\section*{Plasma density from global power balance: predicting the response}

An atomic hydrogen source absorbs 300 W at a gas pressure of 15 mTorr. One condition at a time is changed, and the rest of the source stays as it was:
\begin{enumerate}
\item the absorbed power is raised to 450 W;
\item each ion strikes the wall with an extra energy of 50 eV, at the original total absorbed power;
\item the gas is atomic deuterium instead of atomic hydrogen;
\item the pressure is raised to 30 mTorr.
\end{enumerate}
In which direction does the central plasma density $n_0$ move in each case, and by what factor? Write down four guesses now. Each is tested below, first by reasoning and then by calculation.

\subsection*{Step 1: The energy bill of one electron--ion pair}

The plasma is steady and quasineutral, with singly charged ions of mass $M$, cold compared with the electrons. The electrons are Maxwellian with temperature $T_e$. Temperatures and energies per pair are stated in volts, so that $eT_e$ is an energy in joules. All pairs are lost at the walls.

At the sheath edge the density is $h\,n_0$ and the ions move at the Bohm speed $u_B$. With wall area $A$, the number of pairs lost per second is
\begin{equation}
\dot N = n_0 u_B A_{\mathrm{eff}}, \qquad u_B=\sqrt{\frac{eT_e}{M}}, \qquad A_{\mathrm{eff}} = hA .
\label{loss}
\end{equation}

\textbf{Stop and predict.} Which three kinds of energy must the source supply for each pair that is lost?

\textbf{Answer.} They are the energy $E_c$ spent in electron collisions with atoms for each pair created, the kinetic energy $E_e$ that the electron carries to the wall, and the kinetic energy $E_i$ that the ion carries there. In steady state one pair is created for each pair lost, so the absorbed power is $P_{\mathrm{abs}} = e\dot N E_T$ with $E_T=E_c+E_e+E_i$. Inserting (\ref{loss}) gives the result used throughout:
\begin{equation}
n_0 = \frac{P_{\mathrm{abs}}}{e\,u_B A_{\mathrm{eff}} E_T}.
\label{density}
\end{equation}

For two states of the source, unprimed before and primed after the change, division gives
\begin{equation}
\frac{n_0'}{n_0} = \frac{P_{\mathrm{abs}}'}{P_{\mathrm{abs}}}\;\frac{u_B}{u_B'}\;\frac{A_{\mathrm{eff}}}{A_{\mathrm{eff}}'}\;\frac{E_T}{E_T'} .
\label{ratio}
\end{equation}
Every prediction below consists of finding these four factors.

\subsection*{Step 2: The three energies}

\textbf{Stop and predict.} The mean kinetic energy in a Maxwellian gas is $\tfrac32 T_e$. Is the mean energy of the electrons that \emph{arrive at a wall} smaller, equal or larger?

\textbf{Answer.} It is larger, because fast electrons arrive more often. The flux through a plane weights the speed distribution with one more power of $v$, and the angular factors cancel in the mean:
\begin{equation}
E_e = \frac{1}{e}\,\frac{\int_0^\infty \frac12 m v^2\, v^3 e^{-mv^2/2eT_e}\,dv}{\int_0^\infty v^3 e^{-mv^2/2eT_e}\,dv} = 2T_e .
\label{electron}
\end{equation}
Here $m$ is the electron mass. The retarding sheath lowers the density of the electrons that reach the wall, but leaves their temperature unchanged, so (\ref{electron}) holds at the wall.

The walls are insulating. The sheath voltage $V_s$ therefore adjusts until the electron and ion fluxes are equal:
\begin{equation}
h n_0\sqrt{\frac{eT_e}{2\pi m}}\;e^{-V_s/T_e} = h n_0\sqrt{\frac{eT_e}{M}}
\quad\Longrightarrow\quad
V_s = \frac{T_e}{2}\ln\frac{M}{2\pi m}.
\label{floating}
\end{equation}
An ion enters the sheath with energy $\frac12Mu_B^2/e=\frac12T_e$ and crosses it without collisions, hence
\begin{equation}
E_i = \frac{T_e}{2}\left(1+\ln\frac{M}{2\pi m}\right).
\label{ion}
\end{equation}
Energy that ions pass to atoms before they reach the sheath edge is left out of the model.

For the collisions, the model includes ionisation from the ground state and excitation to the second level, and the energy of each excitation leaves the plasma as radiation. With a fixed nucleus, the hydrogen levels lie at $-E_h/2n^2$, where $E_h$ is the Hartree energy and $n$ the principal quantum number. The two thresholds are $E_{iz}=E_h/2e$, or 13.6 V, and $E_{ex}=\frac34E_{iz}$, or 10.2 V. The rate coefficients are taken as
\begin{equation}
K_{iz}=K_1e^{-E_{iz}/T_e},\qquad K_{ex}=K_2e^{-E_{ex}/T_e},
\label{rates}
\end{equation}
with assumed prefactors $K_1$ of 2 × 10⁻⁸ cm$^3$/s and $K_2$ of 3 × 10⁻⁸ cm$^3$/s. The densities below are therefore those of the model. For each ionisation there are $K_{ex}/K_{iz}$ excitations, so
\begin{equation}
E_c = E_{iz}+\frac{K_2}{K_1}\,E_{ex}\,e^{(E_{iz}-E_{ex})/T_e}.
\label{collisional}
\end{equation}

\textbf{Stop and predict.} If $T_e$ falls, what happens to $E_c$, and what happens to $E_e+E_i$?

\textbf{Answer.} $E_c$ rises, since cooler electrons excite more atoms for each one they ionise. At fixed ion mass, $E_e+E_i$ is proportional to $T_e$ and falls. The sign of the change in $E_T$ thus depends on which part wins, and this has to be calculated.

\subsection*{Step 3: What sets the electron temperature?}

Equation (\ref{density}) needs $T_e$. It follows from the balance of particles. Let the gas density be $n_g$ and the plasma volume $\mathcal V$, and take the density as $n_0$ throughout the volume when ionisations are counted. Then
\begin{equation}
K_{iz}\,n_g n_0 \mathcal V = n_0u_BA_{\mathrm{eff}} .
\label{particles}
\end{equation}

\textbf{Stop and predict.} Does more power make the electrons hotter in this model?

\textbf{Answer.} No. The density $n_0$ cancels in (\ref{particles}), and the power does not appear there. With $\theta=T_e/(1\,\mathrm V)$ and $\epsilon=E_{iz}/T_e$, the logarithm of (\ref{particles}) reads
\begin{equation}
\epsilon+\frac12\ln\theta = \ln C,\qquad
C = \frac{K_1 n_g \mathcal V}{A_{\mathrm{eff}}}\sqrt{\frac{M}{e\cdot 1\,\mathrm V}} .
\label{temperature}
\end{equation}
Differentiation gives the response of the temperature:
\begin{equation}
\frac{d\ln T_e}{d\ln C} = -\frac{1}{\epsilon-\frac12}.
\label{slope}
\end{equation}
The solution with $T_e<2E_{iz}$ is used, for which $\epsilon>\frac12$. On it, anything that raises $C$ lowers $T_e$. More gas, heavier ions and a smaller effective loss area all do so.

\subsection*{Step 4: The reference state}

The chamber is a cylinder with an assumed radius of 10 cm and an assumed length of 10 cm. The gas is fully atomic, at an assumed temperature $T_g$ of 500 K, and $n_g=p/k_BT_g$, with $p$ the gas pressure, is unaffected by the plasma. At 15 mTorr the edge-to-centre ratio $h$ has the assumed value 0.3 on all walls. The ion mass is taken as the atomic mass, 1.008 amu.

These inputs give $n_g$ as 2.90 × 10²⁰ m$^{-3}$ and $A_{\mathrm{eff}}$ as 377 cm$^2$. Equation (\ref{temperature}) then yields $T_e$ as 4.29 V, and the Bohm speed is 20.3 km/s. The energy bill is:

\begin{center}
\begin{tabular}{lr}
Part & Volts per pair\\
\hline
$E_c$, collisions & 47.4\\
$E_e$, electron at the wall & 8.58\\
$E_i$, ion at the wall & 14.3\\
\hline
$E_T$, total & 70.3
\end{tabular}
\end{center}

Collisions cost more than the two wall terms together. From (\ref{density}), the central density is 3.48 × 10¹⁶ m$^{-3}$.

\subsection*{Change 1: More absorbed power}

\textbf{Stop and predict.} The power goes from 300 W to 450 W. Which of the four factors in (\ref{ratio}) differ from one?

\textbf{Reasoning.} Step 3 showed that $T_e$ does not depend on power. Hence $u_B$ and $E_T$ stay put, and $A_{\mathrm{eff}}$ is unchanged because $h$ is held. The power factor alone remains, so the density rises in proportion to power.

\textbf{Calculation.} The factor is 1.50, and the density becomes 5.23 × 10¹⁶ m$^{-3}$. The extra power produces more pairs, each at the old price.

\subsection*{Change 2: More energetic ions}

The mean energy with which ions strike every wall is now raised by 50 eV through a bias. The electrons still bring $2T_e$ to the wall, and the total absorbed power, bias included, stays at 300 W.

\textbf{Stop and predict.} Will the density rise, fall or stay? Does $T_e$ react?

\textbf{Reasoning.} The ion energy does not appear in the particle balance (\ref{particles}), so $T_e$, $u_B$ and $E_c$ stay. Each pair has become more expensive, and the same power pays for fewer pairs. With $\Delta E$ the added energy in volts,
\begin{equation}
\frac{n_0'}{n_0}=\frac{E_T}{E_T+\Delta E}.
\label{bias}
\end{equation}
An addition equal to $E_T$ itself would halve the density. The present addition is smaller than $E_T$, so the density must stay above half its old value.

\textbf{Calculation.} The factor is 0.584, a fall of 41.6\%, and the density becomes 2.04 × 10¹⁶ m$^{-3}$.

\subsection*{Change 3: Deuterium instead of hydrogen}

The ion mass becomes 2.014 amu. Gas density, rate coefficients, thresholds and $h$ are held at their hydrogen values, and the bias is off.

\textbf{Stop and predict.} Heavier ions leave more slowly. What factor follows if you hold $T_e$ and $E_T$ fixed? Will the full answer be equal to it?

\textbf{Reasoning.} At fixed $T_e$ and $E_T$ the Bohm speed alone changes, and the density rises by $\sqrt{M'/M}$, which is 1.41. Two corrections follow.

First, slower loss requires less ionisation, so the electrons cool. Since $C\propto\sqrt M$, equation (\ref{slope}) gives
\begin{equation}
\frac{d\ln T_e}{d\ln M}=-\frac{1}{2\epsilon-1}.
\label{massslope}
\end{equation}
Keeping this slope at its hydrogen value over the whole change predicts a temperature of 3.77 V. The true fall is smaller, because $\epsilon$ grows as $T_e$ falls and the slope becomes less steep. Cooling lowers $u_B$ once more and pushes the density up.

Second, $E_T$ changes. Cooling raises $E_c$, and it lowers $E_e$. In $E_i$ the lower temperature competes with the larger logarithm. A rise in $E_T$ would push the density down.

\textbf{Calculation.} Equation (\ref{temperature}) gives $T_e$ as 3.80 V. The collisional part rises to 51.0 V, the wall part $E_e+E_i$ goes from 22.9 V to 21.6 V, and the total rises to 72.7 V. The two corrections oppose each other, and the speed correction wins. The density rises by a factor of 1.45, slightly above the first estimate, to 5.06 × 10¹⁶ m$^{-3}$.

\subsection*{Change 4: Higher pressure}

The gas is hydrogen again, and the pressure goes from 15 mTorr to 30 mTorr at fixed gas temperature. More collisions hold the ions back on their way to the wall. The model describes this by the assumed scaling $h\propto p^{-1/2}$.

\textbf{Stop and predict.} The power is unchanged. Give the sign of the change in $A_{\mathrm{eff}}$, in $T_e$ and in $u_B$, and then your guess for $n_0$.

\textbf{Reasoning.} Doubling the pressure lowers $A_{\mathrm{eff}}$ by $\sqrt2$. At fixed $T_e$ and $E_T$ this raises the density by $\sqrt2$. The temperature, however, reacts strongly: $n_g$ doubles while $A_{\mathrm{eff}}$ shrinks, so $C\propto p^{3/2}$ and
\begin{equation}
\frac{d\ln T_e}{d\ln p}=-\frac{3}{2\epsilon-1},
\label{pressureslope}
\end{equation}
three times the logarithmic slope for the ion mass. With the slope held at its initial value, the predicted temperature is 2.91 V, and the true value again lies above this. Cooler electrons mean a lower $u_B$, which raises the density further. They also mean a higher $E_c$, which works against the rise.

\textbf{Calculation.} Equation (\ref{temperature}) gives $T_e$ as 3.11 V. The collisional part grows to 59.3 V, more than the wall part loses, and $E_T$ rises to 75.9 V. The density still rises, by a factor of 1.54, to 5.36 × 10¹⁶ m$^{-3}$.

Does cooling the electrons always make a pair more expensive? The plot shows $E_T$ and its two parts against $T_e$ for hydrogen without bias, with $K_2/K_1$ held at 1.50, and vertical lines mark the temperatures before and after the pressure change. The total has a shallow minimum slightly above the original temperature: cooling from the hotter side lowers the bill at first, but the pressure change starts on the cooler side, where the rise in $E_c$ wins.

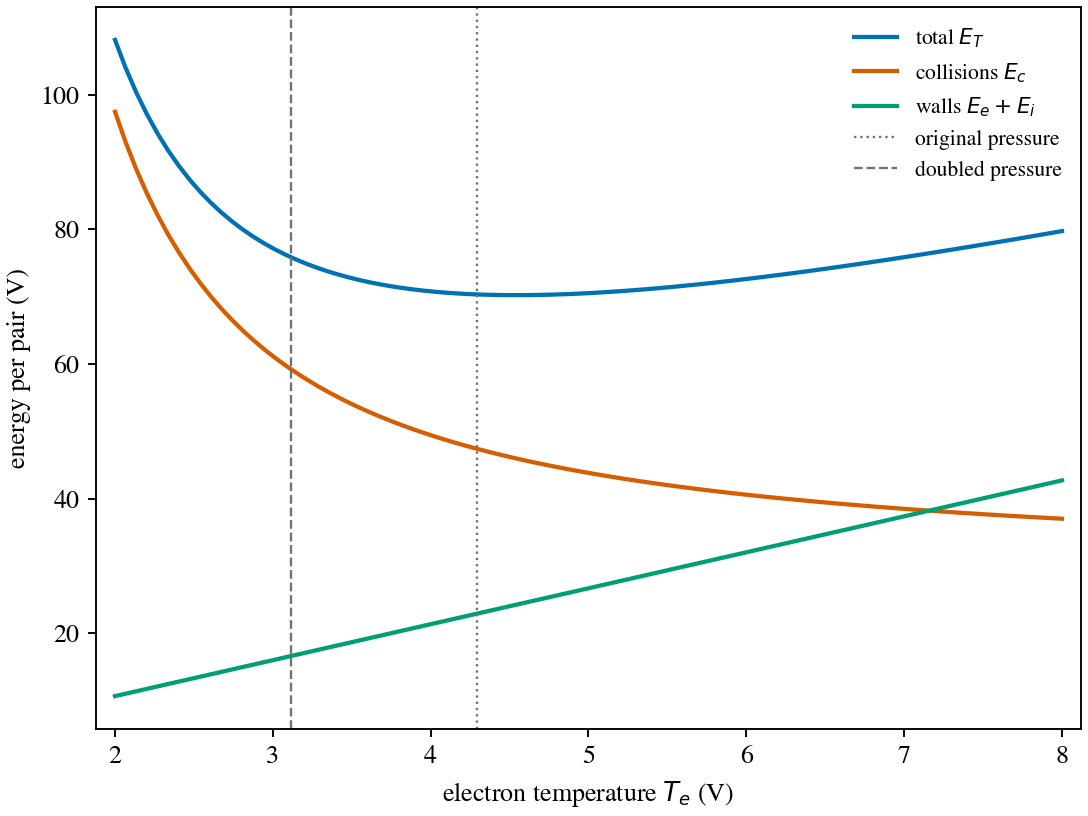

\subsection*{Compare your guesses}

The columns are the four factors of (\ref{ratio}) in order, and the last column is their product.

\begin{center}
\begin{tabular}{lrrrrr}
Change & Power & $u_B$ & $A_{\mathrm{eff}}$ & $E_T$ & $n_0'/n_0$\\
\hline
More power & 1.50 & 1 & 1 & 1 & 1.50\\
Ion energy & 1 & 1 & 1 & 0.584 & 0.584\\
Deuterium & 1 & 1.50 & 1 & 0.968 & 1.45\\
Pressure & 1 & 1.17 & 1.41 & 0.927 & 1.54
\end{tabular}
\end{center}

Power and ion energy act on the budget alone: one changes the income, the other the price. Ion mass and pressure also enter the particle balance, so they move $T_e$, and through it both $u_B$ and $E_T$.

\subsection*{Two problems to finish}

\textbf{Problem A.} The bias of Change 2 is on. What total absorbed power restores the original density?

\textbf{Solution.} Setting $n_0'=n_0$ in (\ref{ratio}) with $u_B$ and $A_{\mathrm{eff}}$ unchanged gives $P_{\mathrm{abs}}'=P_{\mathrm{abs}}(E_T+\Delta E)/E_T$, which is 513 W.

\textbf{Problem B.} At 30 mTorr without bias, what absorbed power gives the density that the source had at 15 mTorr? Decide first whether it is more or less than 300 W.

\textbf{Solution.} It is less, because the higher pressure raised the density at equal power. At the new pressure $T_e$ is independent of power, so density is linear in power, and the original power is divided by the density factor of Change 4. The result is 195 W.